Student: Silicon touches silica at 1400 °C under nitrogen, and the claim is that bulk Si₂N₂O needs a minimum nitrogen pressure. But the compound contains oxygen too. Why can't I make up for less nitrogen with more oxygen?

Lecturer: Because once silica forms, more oxygen lowers the chemical potential of silicon, which the oxynitride also needs. We will derive the minimum twice, first with chemical potentials and then by counting states in a sealed vessel.

Here are the premises. The temperature T is uniform and fixed, and "to exist" means to be present in complete equilibrium. Silicon, silica and the oxynitride are pure stoichiometric solids without interface or strain energy. Their pressure–volume terms are dropped, so each has a molar Gibbs energy g that depends on T alone and equals its molar Helmholtz energy. The gas is an ideal mixture with partial pressures pN₂ and pO₂, and g° is the molar Gibbs energy of a pure gas at the standard pressure p₀ = 100 kPa. R is the gas constant and k is Boltzmann's constant.

Student: And the formation energies are per mole of what?

Lecturer: Per mole of formula units, formed at T from solid silicon and the gases at p₀:

A = ΔGf(Si₂N₂O) = g(Si₂N₂O) − 2g(Si) − g°(N₂) − ½g°(O₂),
B = ΔGf(SiO₂) = g(SiO₂) − g(Si) − g°(O₂).   (1)

The claim is that the lowest nitrogen pressure at which the oxynitride can exist is

p* = p₀ exp[(A − ½B)/(RT)],   (2)

reached where it coexists with both silicon and silica, provided no further solid displaces that combination.

Student: I can get that in one line. The reaction (3/2)Si + ½SiO₂ + N₂ → Si₂N₂O has the standard Gibbs energy A − ½B, and the law of mass action gives (2). But that locates one equilibrium. It doesn't show that no other lies lower.

Lecturer: So each derivation has to deliver an inequality as well as an equality.

First route: chemical potentials

Lecturer: In equilibrium each element has one chemical potential throughout the system. Call them μ(Si), μ(O) and μ(N), per mole of atoms. Define x = ln(pO₂/p₀), y = ln(pN₂/p₀), and let s be the logarithm of the silicon activity. Then

μ(Si) = g(Si) + RTs,
2μ(O) = g°(O₂) + RTx,
2μ(N) = g°(N₂) + RTy.   (3)

For each solid, let ω be its g minus the chemical potentials of the atoms in its formula. This is the change in total Gibbs energy per mole of that solid built from atoms of the surroundings. Using (1) and (3),

ω(Si) = −RTs,
ω(SiO₂) = B − RT(s + x),
ω(Si₂N₂O) = A − RT(2s + ½x + y).   (4)

A negative ω would let the Gibbs energy fall as the solid grows, so equilibrium requires ω ≥ 0 for every solid. A solid that is present can also shrink, which rules out ω > 0, so it has ω = 0.

Student: Why should silica constrain anything if my sample contains none?

Lecturer: Its atoms are there, and complete equilibrium allows them to form it. An absent solid still imposes its inequality. Now combine the three lines of (4) so that s and x drop out. Eliminating x requires subtracting ½ω(SiO₂), and eliminating s then requires subtracting (3/2)ω(Si):

ω(Si₂N₂O) − (3/2)ω(Si) − ½ω(SiO₂) = A − ½B − RTy.

Wherever the oxynitride is present its ω vanishes, and therefore

RTy = A − ½B + (3/2)ω(Si) + ½ω(SiO₂).   (5)

The last two terms cannot be negative. Hence RTy ≥ A − ½B, which is pN₂ ≥ p*. Equality requires ω(Si) = ω(SiO₂) = 0, meaning coexistence with silicon and silica. By (4) that point has s = 0 and the oxygen pressure

pO₂* = p₀ exp[B/(RT)].   (6)

Student: You have cancelled the oxygen. I want to see what happens when I change it.

Lecturer: With oxynitride present, y = A/(RT) − 2s − ½x, so at given x the lowest y belongs to the highest permitted s. Silicon demands s ≤ 0 and silica demands s ≤ B/(RT) − x. Below pO₂* the first limit is the stricter, and above it the second. Inserting each gives the lower boundary:

pN₂ = p* (pO₂/pO₂*)^(−1/2) for pO₂ ≤ pO₂*, against silicon,
pN₂ = p* (pO₂/pO₂*)^(3/2) for pO₂ ≥ pO₂*, against silica.   (7)

Along the first branch your trade of oxygen for nitrogen works. Along the second, each unit rise in x saves half a unit of y directly but costs two units through the fall in s. Starting from pO₂*, a tenfold decrease in oxygen pressure raises the boundary by a factor of 3.16, and a tenfold increase raises it by a factor of 31.6. The minimum is the corner between the branches.

Student: Why call that corner a triple point? Counting the gas, I see four phases.

Lecturer: The name refers to the three solid fields that meet in the plane of x and y at fixed T. The phase rule for three components and four phases leaves 3 − 4 + 2 = 1 degree of freedom, and choosing T uses it.

Student: You have also left out silicon nitride. It might take over before the corner is reached.

Lecturer: Add it as another pure solid, with C = ΔGf(Si₃N₄) = g(Si₃N₄) − 3g(Si) − 2g°(N₂). Then ω(Si₃N₄) = C − RT(3s + 2y). A further inequality cannot weaken (5), but it can exclude the corner. At the corner, s = 0 and RTy = A − ½B, so the nitride stays absent if

½(B + C) − A > 0.   (8)

Moreover, for any s, x and y,

½ω(Si₃N₄) + ½ω(SiO₂) − ω(Si₂N₂O) = ½(B + C) − A.

If the right side were negative, a vanishing ω(Si₂N₂O) would force one of the other two below zero, and the oxynitride would be stable at no pressure at all. Among these four solids, then, an oxynitride that is stable anywhere is stable at the corner.

Second route: counting states in a sealed vessel

Student: That whole argument rests on potentials imposed by some surroundings. Suppose I seal the sample in a box and refuse to use chemical potentials.

Lecturer: Then use the canonical ensemble at temperature T, with a fixed gas volume V. A macrostate lists the number of formula units of each solid and the number of molecules of each gas species. Its probability is proportional to its partition function, or weight, which we take to be a product of independent factors.

A solid with m formula units contributes exp[−mg/(RT)]. The n nitrogen molecules, treated as classical and indistinguishable, contribute (ζV)ⁿ/n!. Here ζ(T) is the partition function of one molecule per unit volume, including its internal motions, with the same energy zero as the solids. Every other gas species has its own factor.

Take any macrostate containing at least two units of oxynitride, and compare it with the one reached by the step

2Si₂N₂O → 3Si + SiO₂ + 2N₂.   (9)

This step conserves every kind of atom and needs no reactant except the oxynitride. It is therefore available whatever else the vessel holds.

Student: Including oxygen, or SiO vapour?

Lecturer: Their numbers do not change in the step, so their factors cancel in the ratio of weights. Write D = g(Si₂N₂O) − (3/2)g(Si) − ½g(SiO₂). The solid factors are multiplied by exp[2D/(RT)], and the nitrogen factor by (ζV)²/[(n + 1)(n + 2)]. Thus

weight after/weight before = λ²/[(n + 1)(n + 2)], with λ = ζV exp[D/(RT)].   (10)

We identify equilibrium with the most probable macrostate. If that state contains oxynitride, the step cannot increase its weight, so (n + 1)(n + 2) ≥ λ² and hence n > λ − 2.

If it also contains silicon and silica, the reverse step is available. That step multiplies the weight by n(n − 1)/λ², which cannot exceed 1 either, so n < λ + 1. Oxynitride by itself imposes the lower limit on n, and the three solids together confine n between both limits.

Student: That is a molecule count containing an unknown ζ. Where are the pressure and the formation energies?

Lecturer: The Helmholtz energy of the nitrogen is −kT ln[(ζV)ⁿ/n!]. Its negative derivative with respect to V gives pN₂ = nkT/V. For large n, Stirling's formula turns the Helmholtz energy into −nkT[ln(ζV/n) + 1]. Adding pN₂V = nkT gives the Gibbs energy −nkT ln(ζkT/pN₂). For one mole at p₀ this reads

g°(N₂) = −RT ln(ζkT/p₀).

Solve for ζkT and substitute in the definition of λ:

λkT/V = p₀ exp{[D − g°(N₂)]/(RT)}.

In A − ½B, formed from (1), the terms in g°(O₂) cancel, leaving D − g°(N₂). So λkT/V is the p* of (2), and the limits on n become

pN₂ > p* − 2(kT/V) whenever oxynitride is present,
pN₂ < p* + kT/V if silicon and silica are present too.   (11)

As V grows, these give pN₂ ≥ p*, with equality for the three solids together.

Student: The most probable state need not be typical. What about fluctuations?

Lecturer: Start with an evacuated vessel and a charge of oxynitride, and allow step (9) and its reverse alone. Then n is even and the weights are proportional to λⁿ/n!. Take the charge so large that the sum can be extended to infinity, where it equals cosh λ. Applying λ d/dλ to ln cosh λ once gives the mean, and twice gives the variance:

mean of n = λ tanh λ,
variance of n = λ tanh λ + λ²/cosh²λ.   (12)

The mean pressure is p* tanh λ. For large λ it tends to p*, and its relative spread tends to 1/√λ.

Student: And can this route deal with the nitride without borrowing from the first?

Lecturer: Yes. For large n, the same counting shows that the step 3Si + 2N₂ → Si₃N₄ multiplies the weight by (pN₂/p₀)² exp[−C/(RT)]. At p* this equals exp[2(A − ½B − ½C)/(RT)], which is below 1 when (8) holds.

A numerical model

Student: How low is this pressure?

Lecturer: Take a model at T = 1673.15 K with solid silicon and the assumed round values A = −440 kJ/mol, B = −620 kJ/mol and C = −200 kJ/mol. The numbers that follow belong to this model. We have A − ½B = −130 kJ/mol and RT = 13.9 kJ/mol, so

p* = 8.74 Pa, with pO₂* = 4.41 × 10⁻¹⁵ Pa.

Condition (8) is met, since ½(B + C) − A = 30 kJ/mol. Silicon would coexist with the nitride at p₀ exp[C/(2RT)] = 75.5 Pa, above p*.

The falling limit set by silicon and the rising limit set by silica cross at pO₂* and p* = 8.74 Pa. They are the two branches of (7) for this model at 1400 °C, each continued past the corner, with slopes −1/2 and 3/2 on logarithmic axes. The oxynitride cannot exist below either line, so moving the oxygen pressure away from pO₂* in either direction raises the nitrogen pressure it needs.

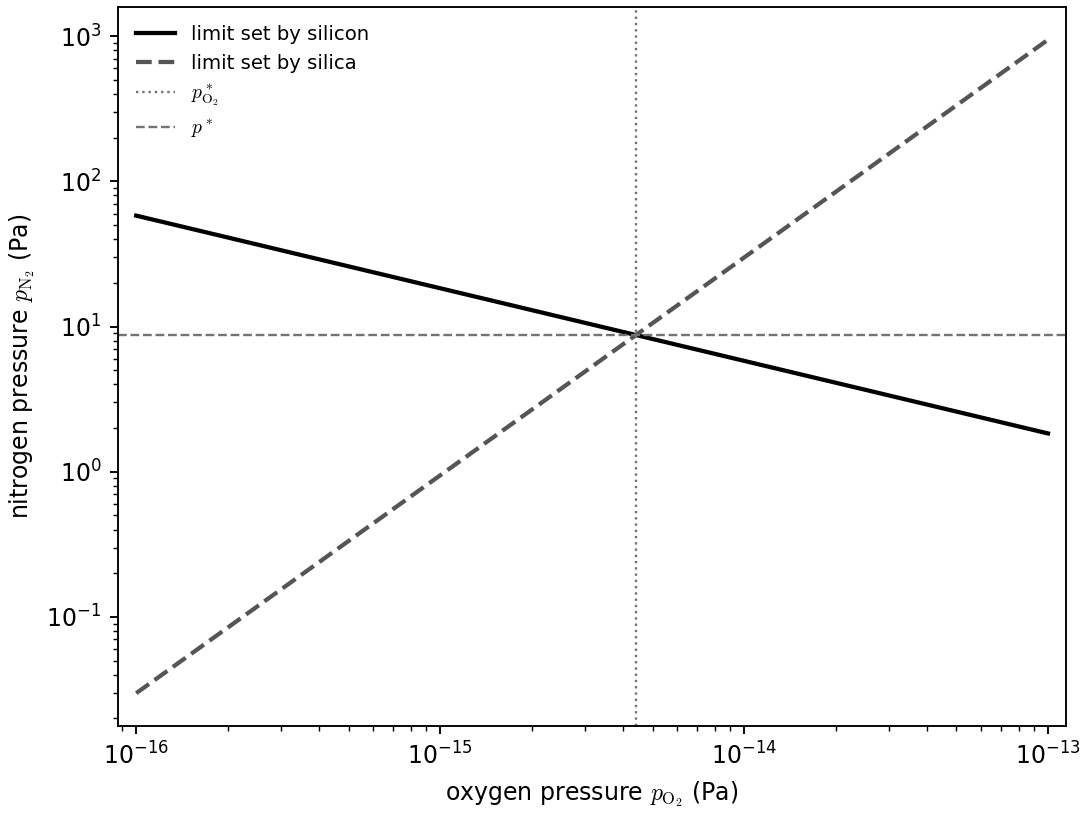

In a gas volume of 1000 cm³, λ = 3.78 × 10¹⁷. The allowance 2(kT/V) in (11) is then 4.62 × 10⁻¹⁷ Pa, and the relative spread is 1.63 × 10⁻⁹.

What each route assumes

Student: You reached the same formula twice. Did you assume the same things twice?

Lecturer: Both routes use pure bulk solids, complete equilibrium and the energies in (1), so their agreement checks the reasoning and leaves the values of A and B untested. Neither contains a rate or an interface energy. Both need (8), and the absence of any other more stable solid, for the lower bound to be reached.

The first route assumes in addition that each element has a uniform chemical potential, with matter free to pass among macroscopic phases. It needs no molecular model. The ideal gas enters through (3), where it converts a chemical potential into a pressure. For a nonideal gas the same proof bounds the nitrogen fugacity.

The second route assumes a closed vessel, the canonical distribution, weights that factorize, and a classical ideal gas. It needs λ ≫ 1 for a sharp pressure, and it uses no oxygen pressure or silicon activity. In an initially evacuated vessel charged with oxynitride alone, it also needs enough material. Each formula unit supplies one nitrogen molecule, so there a charge of fewer than λ units, which is 6.28 × 10⁻⁷ mol in our model vessel, cannot supply the nitrogen for p* and so decomposes.

Student: Last objection. Both routes took the silicon to be solid. What if it melts?

Lecturer: Let δ be the molar Gibbs energy of pure liquid silicon minus that of the solid. Repeating either argument with the liquid replaces g(Si) by g(Si) + δ in D, which gives the bound p* exp[−3δ/(2RT)], with A and B still referred to the solid. Both bounds must hold, so the higher one governs. Below the melting point δ is positive and (2) stands. At the melting point the two bounds coincide. Above it the liquid sets the minimum, which is again (2) once A and B are referred to liquid silicon.